# Third-order equations of state: the implied $B''$

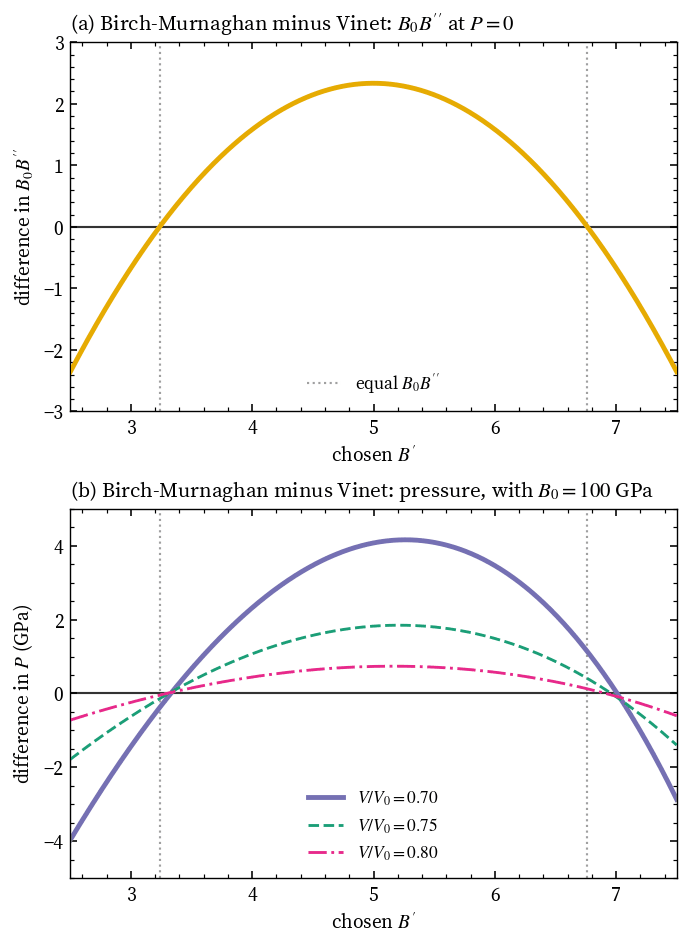

An equation of state gives the pressure $P$ of a solid at volume $V$. The third-order Birch-Murnaghan and Vinet forms take the same inputs: the zero-pressure volume $V_0$, the bulk modulus $B_0$ and its pressure derivative $B'$. Birch-Murnaghan truncates the energy after the cubic term in Eulerian strain; Vinet multiplies a function of $V/V_0$ by an exponential in $1-(V/V_0)^{1/3}$. Each choice fixes the second pressure derivative $B''$ at $P=0$ without asking the user for it.

## Effect of $B'$

Panel (a) shows the disagreement over this hidden parameter. Between the dotted lines, Birch-Murnaghan has the less negative $B_0B''$ and is the stiffer form under slight compression. Outside them, Vinet is. With shared inputs, the pressure difference begins as

$$\Delta P\approx \frac{B_0\,\Delta(B_0B'')}{6}\left(1-\frac{V}{V_0}\right)^3 .$$

## Effect of compression

At $B'=5$, the curve in (a) reads about 2.3. For the model value $B_0=100$ GPa and $V/V_0=0.70$, the leading term is therefore $100\times2.3\times0.027/6\approx1.0$ GPa. Set against the solid curve in (b) at the same $B'$, this accounts for only about a quarter of the separation. The rest comes from higher orders, which each form also fixes implicitly.

Those orders can even reverse the ranking. Immediately to the right of the right-hand dotted line, (a) is negative, so Vinet gives the higher pressure close to $V_0$. In (b), all three curves are still above zero there. For such a $B'$, the two $P(V)$ curves must cross between $V_0$ and $0.80\,V_0$. Matching $B''$ thus secures agreement to one further order near $V_0$, but not at strong compression.

These differences apply to identical inputs. Separate fits to the same data can shift $V_0$, $B_0$ and $B'$, and so bring the curves closer together.